# Onsager's second Wien effect: margin notes for electron–hole pairs in a model of amorphous selenium

**Conventions.** Electrons and holes of charge $\mp e$ diffuse in a uniform medium of absolute permittivity $\varepsilon$ at temperature $T$. The vector $\mathbf r$ points from electron to hole, the $z$ axis lies along the applied field of strength $E>0$, and $x=\cos\theta=z/r$. With $D=D_\mathrm e+D_\mathrm h$ and $k$ Boltzmann's constant, define

$$l=\frac{e^2}{4\pi\varepsilon kT},\qquad f=\frac{eE}{kT},\qquad b=\frac{lf}{2}=\frac{e^3E}{8\pi\varepsilon k^2T^2}.$$

The pair energy in units of $kT$ is $u=-l/r-fz$. $I_0$ and $I_1$ are modified Bessel functions. The claim is

$$\frac{K(E)}{K(0)}=F(b)=\frac{I_1(\sqrt{8b})}{\sqrt{2b}}=1+b+\frac{b^2}{3}+\dots$$

## Notes on the statement

**"The pair obeys a Smoluchowski equation."** Let $n(\mathbf r)\,d^3r$ be the number of pairs with separation in $d^3r$, per volume of sample. The Einstein relation turns the two drift velocities into a relative drift $-D\nabla u$. The flux in separation space is therefore

$$\mathbf j=-D(\nabla n+n\nabla u)=-D\,e^{-u}\nabla(n\,e^{u}).$$

In the steady state $\nabla\cdot\mathbf j=0$. Both parts of $u$ are harmonic for $r>0$, so this becomes

$$\mathcal L n\equiv\nabla^2n+\frac{l}{r^2}\,\partial_r n-f\,\partial_z n=0 .$$

**"Dissociation and recombination can be treated apart."** Let $c$ be the density of free electrons, equal to that of free holes, and $c_\mathrm p$ the density of bound pairs. Far away $n\to c^2$. At contact the bound pairs are in local equilibrium, so that $n\,e^{u}\to N$ as $r\to0$. Zero-field equilibrium has $n=c^2e^{l/r}$ everywhere, which gives $N=c^2=K(0)\,c_\mathrm p$ with $K=c^2/c_\mathrm p$. The premise is that the field leaves this contact relation $N=K(0)c_\mathrm p$ unchanged.

Since $\mathcal L$ is linear, write $n=n_\mathrm d+c^2$. The part $n_\mathrm d$ carries the source: $n_\mathrm d e^{u}\to N$ at the origin and $n_\mathrm d e^{u}\to0$ at infinity. The constant $c^2$ adds nothing to the contact condition, because $c^2e^{u}\to0$ as $r\to0$.

**"The field leaves recombination unchanged."** The constant solves $\mathcal Ln=0$. Its inward flux through a sphere of radius $r$ is

$$2\pi r^2Dc^2\int_{-1}^{1}\Big(\frac{l}{r^2}-fx\Big)dx=4\pi Dl\,c^2 .$$

The field term integrates to zero, as much flux entering on one side as leaves on the other. Hence $k_\mathrm r=4\pi Dl$ at every $E$.

**"The dissociation problem has one solution."** Put $g=n_\mathrm d e^{u}$. Then $\nabla^2g-\nabla u\cdot\nabla g=0$, an equation without a term in $g$ itself, so the maximum principle holds in every shell. The difference of two solutions vanishes at both ends and is therefore zero. Whatever method finds a solution has found the solution.

If $J$ is the outward flux of $n_\mathrm d$, the balance $J=k_\mathrm rc^2$ gives

$$K(E)=\frac{c^2}{c_\mathrm p}=\frac{J}{4\pi Dl\,c_\mathrm p},\qquad \frac{K(E)}{K(0)}=\frac{J}{4\pi DlN}.$$

What remains is $J$.

## First derivation: the density, with its flux counted far away

**"Try an integral over partial sources."** Without the field the solution is

$$n_\mathrm d=N(e^{l/r}-1)=N\int_0^l\frac{ds}{r}\,e^{(l-s)/r}.$$

Without the Coulomb term, $e^{-f(r-z)/2}/r$ solves the equation for drift and diffusion from a point. Combine the two forms with an unknown weight $w(s,x)$:

$$n_\mathrm d=N\int_0^lP\,w\,ds,\qquad P=\frac1r\exp\!\Big[\frac{l-s}{r}-\frac{fr(1-x)}{2}\Big].$$

**"Substitution fixes the weight."** In the variables $r,x$ the operator reads

$$\mathcal L=\partial_r^2+\Big(\frac2r+\frac l{r^2}-fx\Big)\partial_r+\frac1{r^2}\partial_x(1-x^2)\partial_x-\frac{f(1-x^2)}{r}\partial_x .$$

The derivatives of $P$ are

$$\frac{\partial_rP}{P}=-\frac1r-\frac{l-s}{r^2}-\frac{f(1-x)}2,\qquad \frac{\partial_xP}{P}=\frac{fr}2,\qquad \frac{\partial_sP}{P}=-\frac1r .$$

The terms in $r^{-4}$ and $r^{-3}$ collect into a derivative with respect to $s$:

$$\mathcal L(Pw)=\partial_s\Big[P\,s(l-s)\Big(\frac{w}{r^3}+\frac{\partial_sw}{r^2}\Big)\Big]+\frac{P}{r^2}\,\mathcal R,$$

$$\mathcal R=(l-s)\Big[\frac{f(1+x)}2w-\partial_s(s\,\partial_sw)\Big]+\partial_x\big[(1-x^2)\partial_xw\big]-\frac{sf(1-x)}{2}w+s\,\partial_sw .$$

The bracket under $\partial_s$ vanishes at $s=0$ and at $s=l$, so it drops out of the integral. It suffices that $\mathcal R=0$.

**"The weight is a Bessel function."** Let $w$ depend on $y=s(1+x)$ alone and satisfy $(y\,w_y)_y=\tfrac f2w$. The first bracket of $\mathcal R$ then vanishes, because $\partial_s(s\,\partial_sw)=(1+x)(y\,w_y)_y$. For the rest, $(1+x)\partial_xw=s\,\partial_sw$ and $\partial_x[(1+x)\partial_xw]=\tfrac{sf}{2}w$, so

$$\partial_x\big[(1-x)(1+x)\partial_xw\big]=\frac{sf(1-x)}2w-s\,\partial_sw .$$

This cancels the last two terms of $\mathcal R$. The solution regular at $y=0$, with $w=1$ there, is

$$w=I_0\big(\sqrt{2fs(1+x)}\big).$$

**"The boundary conditions hold."** Multiplication by $e^{u}$ gives

$$\frac{n_\mathrm d e^{u}}{N}=e^{-fr(1+x)/2}\int_0^l\frac{ds}{r}\,e^{-s/r}\,w .$$

As $r\to0$, the factor $e^{-s/r}/r$ concentrates at $s=0$, where $w=1$, and the expression tends to 1. For every $r$ it is at most $(l/r)\,I_0(2\sqrt{fl})$, which tends to 0 at infinity.

**"The distant flux gives the rate."** Inserting $\partial_rP$ into the radial flux yields

$$j_r=DN\int_0^lP\,w\Big[\frac{f(1+x)}2+\frac1r-\frac s{r^2}\Big]ds .$$

Integrate over the sphere and put $t=fr(1-x)/2$, so that $r^2|dx|=(2r/f)\,dt$. The factor $r$ cancels the $1/r$ in $P$, and $e^{-t}$ remains. As $r\to\infty$ at fixed $t$, $x\to1$ and the square bracket tends to $f$. Hence

$$J=2\pi DN\,\frac2f\,f\int_0^\infty e^{-t}dt\int_0^lI_0(2\sqrt{fs})\,ds=4\pi DN\int_0^lI_0(2\sqrt{fs})\,ds .$$

With $v=2\sqrt{fs}$ and $\int vI_0\,dv=vI_1$,

$$J=4\pi DN\sqrt{\frac lf}\;I_1(2\sqrt{fl}).$$

Division by $4\pi DlN$ and $fl=2b$ give $F(b)=I_1(\sqrt{8b})/\sqrt{2b}$.

## Second derivation: the escape probability, with the flux counted at contact

**"Ask for the fate of one pair."** Let $p(\mathbf r)$ be the probability that a geminate pair starting at separation $\mathbf r$ escapes to infinity before it meets at the origin. In a short time $dt$ the separation has mean step $-D\nabla u\,dt$ and variance $2D\,dt$ along each axis. Since $p(\mathbf r)$ equals the mean of $p$ after that step,

$$\nabla^2p-\nabla u\cdot\nabla p=0,\qquad p\to0\ (r\to0),\qquad p\to1\ (r\to\infty).$$

So $1-p$ obeys the equation and the boundary conditions of $g/N$, and $n_\mathrm d=Ne^{-u}(1-p)$.

**"Two variables are enough."** Seek $p$ as a function of

$$A=\frac lr,\qquad B=\frac{fr(1+x)}2 .$$

The ingredients, each multiplied by $r^2$ and with $\kappa=fr$, are

- $|\nabla A|^2\to A^2$, $\;|\nabla B|^2\to\kappa B$, $\;\nabla A\cdot\nabla B\to-AB$;
- $\nabla^2A\to0$, $\;\nabla^2B\to\kappa$;
- $-\nabla u\cdot\nabla A\to A^2-2AB+\kappa A$, $\;-\nabla u\cdot\nabla B\to\kappa B-AB$.

At fixed $A$ and $B$ the value of $\kappa$ can still be varied through $l$, $f$ and $x$. A function of $A$ and $B$ that serves all these cases must satisfy two equations, one from the terms with $\kappa$ and one from those without:

$$Bp_{BB}+(1+B)p_B+Ap_A=0,$$
$$Ap_{AA}-2Bp_{AB}+(A-2B)p_A-Bp_B=0 .$$

**"Start on the upstream axis."** At $x=-1$, $B=0$. For $p$ regular in $B$ the second equation becomes $p_{AA}+p_A=0$, and the boundary conditions select $p=e^{-A}$.

**"Continue off the axis."** Write $p_A=-e^{-A-B}q$, with $q=1$ at $B=0$. Multiply the first equation by $e^{B}$, which gives $(Be^{B}p_B)_B=-Ae^{B}p_A$, and differentiate with respect to $A$. The result is

$$(Bq_B)_B-Aq=Bq_B-Aq_A .$$

For $q=\sum_kB^kq_k(A)$ this is a recursion that fixes each $q_k$ from $q_{k-1}$:

$$k^2q_k=(A+k-1)\,q_{k-1}-A\,q_{k-1}' .$$

Starting from $q_0=1$ it gives $q_k=A^k/(k!)^2$, because $Aq_{k-1}'=(k-1)q_{k-1}$ at each step. Hence $q=I_0(2\sqrt{AB})$. Integration of $(Be^{B}p_B)_B$ from $B=0$ supplies the other derivative:

$$p_A=-e^{-A-B}I_0(2\sqrt{AB}),\qquad p_B=e^{-A-B}\sqrt{\frac AB}\,I_1(2\sqrt{AB}).$$

**"The second equation must hold too."** From these forms,

$$p_{AA}=-p_A-\frac BA\,p_B,\qquad p_{AB}=-p_A-p_B .$$

Inserted into the second equation, they give $-Ap_A-Bp_B+2Bp_A+2Bp_B+(A-2B)p_A-Bp_B=0$.

**"The boundary conditions hold."** Integrating $p_A$ from $A=0$,

$$p=1-\int_0^Ae^{-a-B}I_0(2\sqrt{aB})\,da .$$

Since $I_0(v)\le e^{v}$, the integrand is at most $e^{-(\sqrt a-\sqrt B)^2}\le1$. Thus $1-p\le A$, which tends to 0 at infinity. The integral over all $a\ge0$ equals 1, so $p$ is the remainder from $A$ to $\infty$, which vanishes as $r\to0$, where $A\to\infty$ and $B\to0$.

**"Count the flux at contact."** From $n_\mathrm d=Ne^{-u}(1-p)$, the outward flux density is $j_r=DNe^{-u}\partial_rp$. The product $AB=lf(1+x)/2$ does not contain $r$. With $v=2\sqrt{AB}=\sqrt{2lf(1+x)}$,

$$r^2e^{-u}\,\partial_rp=e^{-fr(1-x)/2}\Big[l\,I_0(v)+\frac{rv}2I_1(v)\Big]\;\longrightarrow\;l\,I_0(v)\qquad(r\to0).$$

The contact density is isotropic to leading order, but the escaping flux is not: it is largest along $x=1$. Summing over directions with $dx=v\,dv/(lf)$,

$$J=2\pi DNl\int_{-1}^{1}I_0\big(\sqrt{2lf(1+x)}\big)dx=\frac{2\pi DN}{f}\int_0^{2\sqrt{lf}}vI_0(v)\,dv=4\pi DN\sqrt{\frac lf}\,I_1(2\sqrt{lf}).$$

Division by $4\pi DlN$ again gives $F(b)=I_1(\sqrt{8b})/\sqrt{2b}$.

## Notes on the consequences

**"The series starts with $1+b$."** The power series of $I_1$ gives

$$F(b)=\sum_{k=0}^\infty\frac{(2b)^k}{k!\,(k+1)!}=1+b+\frac{b^2}3+\frac{b^3}{18}+\dots$$

The term linear in the field does not violate the symmetry $E\to-E$. The $z$ axis was laid along the field, so $b$ contains its magnitude.

**"A single geminate pair shows the same slope."** At $B=0$, $p=e^{-A}$ and $p_B=Ae^{-A}$. To first order in the field $p=e^{-l/r}(1+AB)$, and the mean of $AB$ over all directions is $lf/2=b$. Isotropically created pairs thus escape with probability $e^{-l/r}(1+b)$ to this order, whatever their initial separation. A pair with its hole directly upstream of its electron escapes with probability $e^{-l/r}$ at every field strength.

**"The conductivity grows as $1+b/2$."** Let the mobilities be independent of the field, so that the conductivity $\sigma$ is proportional to $c$. In a closed stock $c_0=c+c_\mathrm p$ with free fraction $\alpha=c/c_0$, mass action reads $\alpha^2/(1-\alpha)=K/c_0$. Hence

$$\frac{d\ln\alpha}{d\ln K}=\frac{1-\alpha}{2-\alpha},$$

which tends to $1/2$ for weak dissociation, $\alpha\to0$. In that limit

$$\frac{\sigma(E)}{\sigma(0)}=\sqrt{F(b)}=1+\frac b2+\frac{b^2}{24}+\dots$$

**"Under steady light the square root needs no weak dissociation."** Let light create bound pairs at rate $G$ per volume, and let them annihilate at rate $k_\mathrm ac_\mathrm p$, with $G$ and $k_\mathrm a$ independent of the field. Free carriers are lost by returning to bound pairs alone. Their balance is $k_\mathrm dc_\mathrm p=k_\mathrm rc^2$, where $k_\mathrm d$ is the dissociation rate constant. The balance of bound pairs then leaves $G=k_\mathrm ac_\mathrm p$. So $c_\mathrm p$ does not depend on $E$, and $c=\sqrt{Kc_\mathrm p}$ grows as $\sqrt{F}$.

**"Put in numbers."** The model film has an assumed relative permittivity of 6 and is held at 300 K. Its Coulomb length is $l=$ 9.28 nm.

| $E$ in V/m | $b$ | $K(E)/K(0)$ | $\sqrt F$ | $1+b/2$ |
|---|---|---|---|---|
| 10⁶ | 0.180 | 1.19 | 1.091 | 1.090 |
| 5 × 10⁶ | 0.898 | 2.21 | 1.487 | 1.449 |
| 2 × 10⁷ | 3.59 | 12.7 | 3.557 | 2.795 |

At all three fields $\sqrt F$ lies above the linear law. The dissociation constant doubles at $b=$ 0.773, which in this model is a field of 4.31 × 10⁶ V/m. A pair created upstream at an assumed separation of 5 nm escapes with probability 0.156, whichever of these fields is applied.

The dissociation constant and the conductivity both start along their linear laws and rise above them as the field grows, the dissociation constant much further. The curves show $F$ and $\sqrt F$ with $1+b$ and $1+b/2$ against the field, for the model film at 300 K with relative permittivity 6. The conductivity is that of weak dissociation or of steady light, as derived above.

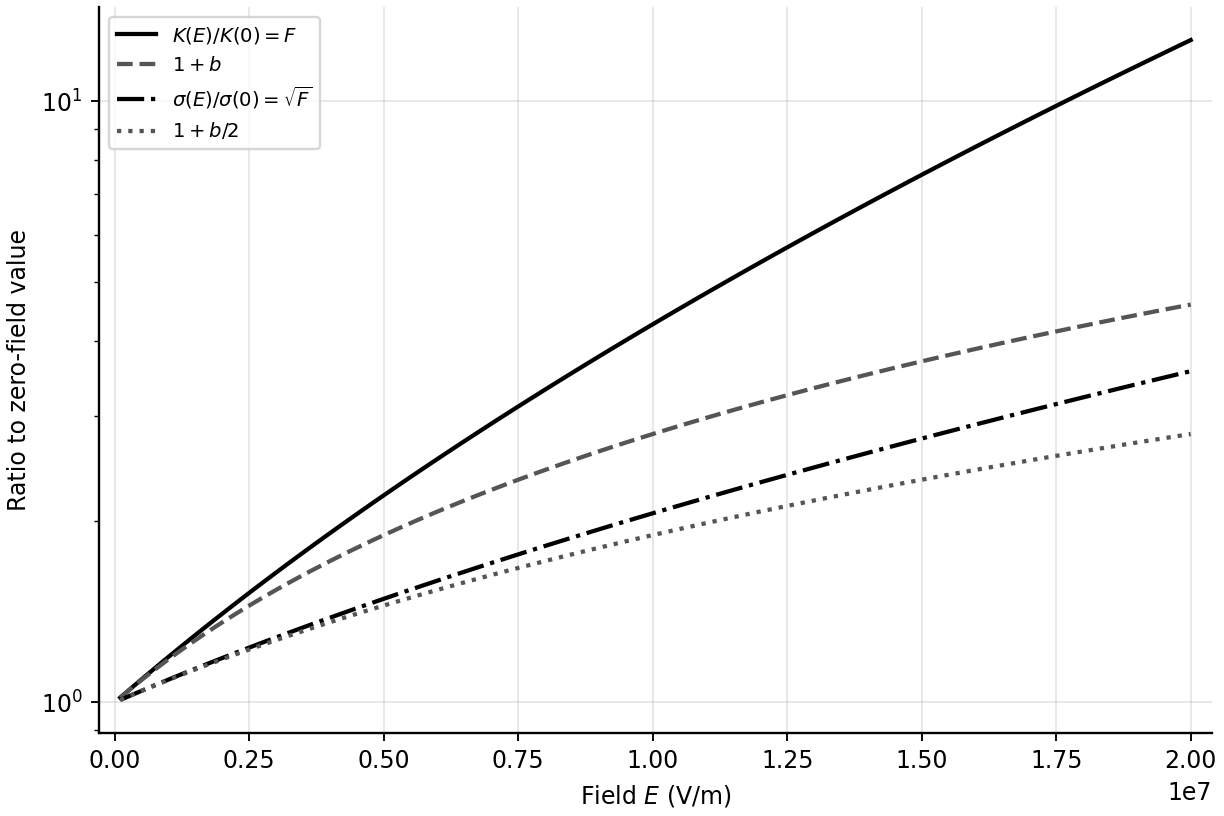

## What each route assumes

**Both routes** take a uniform field, a uniform dielectric, a constant isotropic $D$ with the Einstein relation, and no screening by other carriers. The contact radius is taken to zero, and bound pairs stay in local equilibrium with the density at contact. Recombination enters both through $k_\mathrm r=4\pi Dl$.

**The first route** works with the steady density. It assumes an integral form whose weight depends on $s(1+x)$, and substitution and the boundary conditions then justify that form. It takes $f>0$, since the distant flux is collected in a narrowing cone around the field direction. It uses no statement about single trajectories.

**The second route** assumes that the separation performs a Markov process, so that an escape probability obeys the averaged-step equation. It also uses the fact that drift derives from the potential $u$, which turns $1-p$ into a density through the factor $e^{-u}$. Its form in $A$ and $B$, regular at $B=0$, is justified by both equations and the boundary conditions. It needs the solution near contact for the flux, and no distant asymptotics of the density.

**The routes meet** in one identity: with $a=s/r$, the integral for $n_\mathrm d$ in the first route becomes $Ne^{-u}(1-p)$ of the second.